\section*{How much water does a trapped gas film hold?}

\textbf{Problem.} Two wafers enclose a uniform gap $H=20\,\mu\mathrm{m}$ filled with helium process gas and water vapour at $T=300\,\mathrm{K}$ and relative humidity $\phi=40\,\%$. Here $\phi=p_v/p_\mathrm{sat}(T)$, where $p_v$ is the partial pressure of the vapour. A water molecule has mass $m=18.015\,\mathrm{amu}$. The model assumes a saturation pressure $p_\mathrm{sat}=3500\,\mathrm{Pa}$ and a liquid density $\rho_l=1000\,\mathrm{kg/m^3}$.

\begin{enumerate}
\item Find the largest equivalent liquid layer $d$ that the vapour can form, defined as liquid volume per unit wafer area.
\item A hemispherical drop of assumed radius $a=5\,\mu\mathrm{m}$ forms at a straight wafer edge. Find the smallest gap area that can supply it.
\end{enumerate}

Treat the vapour as an ideal gas and take it as the sole source of water.

\section*{Solution}

\textbf{Step 1: the vapour in the gap.} Predict first: must you know the helium pressure?

No. In an ideal mixture the vapour obeys its own gas law, and $\phi$ fixes its partial pressure. Its mass density is
\begin{equation}
\rho_v=\frac{m\,\phi\,p_\mathrm{sat}}{k_BT}=10.1\,\mathrm{g/m^3}.
\end{equation}
The density is uniform across the gap, so the vapour mass per unit wafer area is
\begin{equation}
\sigma=\int_0^H\rho_v\,dz=\rho_vH=0.202\,\mathrm{mg/m^2}.
\end{equation}

\textbf{Step 2: the liquid layer.} Which conservation law turns $\sigma$ into a thickness?

Conservation of mass. The liquid cannot contain more water than the vapour supplied, so complete condensation gives the upper bound $\rho_l d=\sigma$. With $M=N_Am$ and $R=N_Ak_B$,
\begin{equation}
d=\frac{H\phi\,p_\mathrm{sat}\,m}{\rho_l k_BT}
=\frac{H\phi\,p_\mathrm{sat}\,M}{\rho_l RT}.
\end{equation}
Insert the data:
\begin{equation}
d=\frac{(20\,\mu\mathrm{m})(40\,\%)(3500\,\mathrm{Pa})(18.015\,\mathrm{amu})}
{(1000\,\mathrm{kg/m^3})\,k_B\,(300\,\mathrm{K})}
=0.202\,\mathrm{nm}.
\end{equation}
The mass units cancel, and $1\,\mathrm{Pa}=1\,\mathrm{J/m^3}$ cancels the remaining energy and volume units, which leaves the length unit of $H$. The ratio $d/H$ is 10.1 parts per million.

\textbf{Step 3: the edge drop.} Can the vapour above the drop's own base supply it? Compare two volumes before you read on.

The drop needs
\begin{equation}
V=\int_0^a\pi(a^2-z^2)\,dz=\frac{2\pi a^3}{3}=262\,\mu\mathrm{m}^3,
\end{equation}
whereas an area equal to its base supplies at most
\begin{equation}
\pi a^2d=0.0159\,\mu\mathrm{m}^3.
\end{equation}
That is too little, so water must be collected over a larger area. Since an area $A$ supplies at most $Ad$,
\begin{equation}
A_\mathrm{min}=\frac{V}{d}=\frac{2\pi a^3}{3d}=1.29\,\mathrm{mm^2}.
\end{equation}

\textbf{Step 4: the reach.} Let this area be a half-disc of radius $L$ centred on the drop at the edge. How does $L$ scale with $a$?

Setting $\pi L^2/2=A_\mathrm{min}$ gives
\begin{equation}
L=2a\sqrt{\frac{a}{3d}}=908\,\mu\mathrm{m}.
\end{equation}
Thus $L\propto a^{3/2}$ at fixed $d$: a drop of four times the radius needs eight times the reach.

The plot below shows the reach $L$ against the drop radius $a$ on logarithmic axes, with the liquid layer held at $d=0.202\,\mathrm{nm}$; the radius itself is drawn for comparison. The reach lies far above the drop radius over the whole range, and its steeper line shows that the ratio $L/a$ grows with the drop.

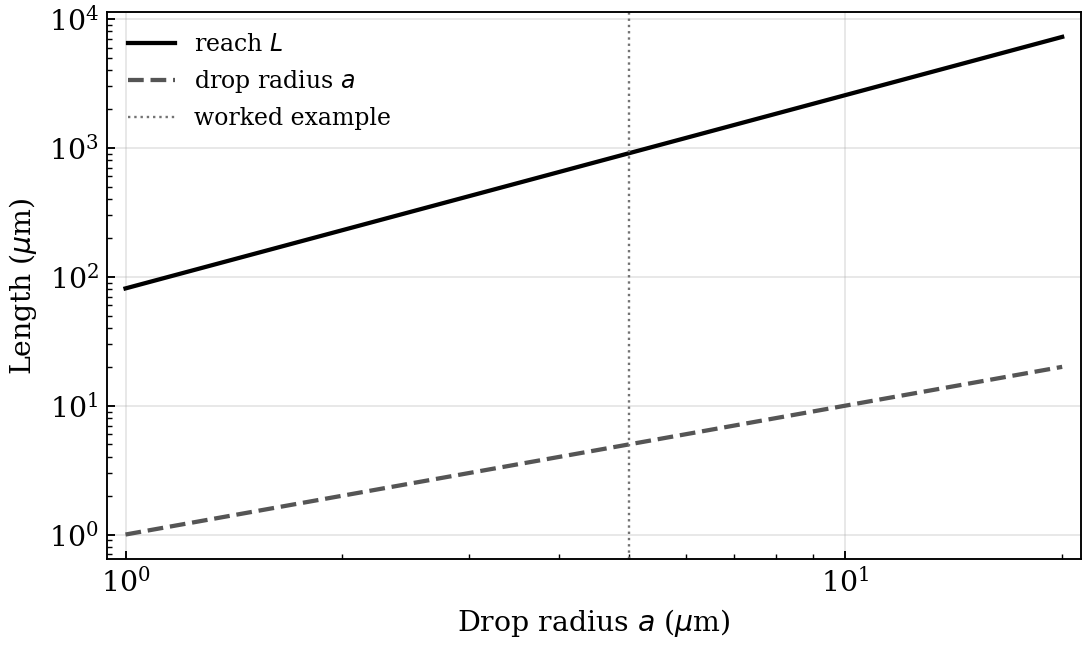

\textbf{Answer.} In this model the trapped vapour yields at most $d=0.202\,\mathrm{nm}$ of liquid, and the edge drop requires all the water from at least $1.29\,\mathrm{mm^2}$ of gap.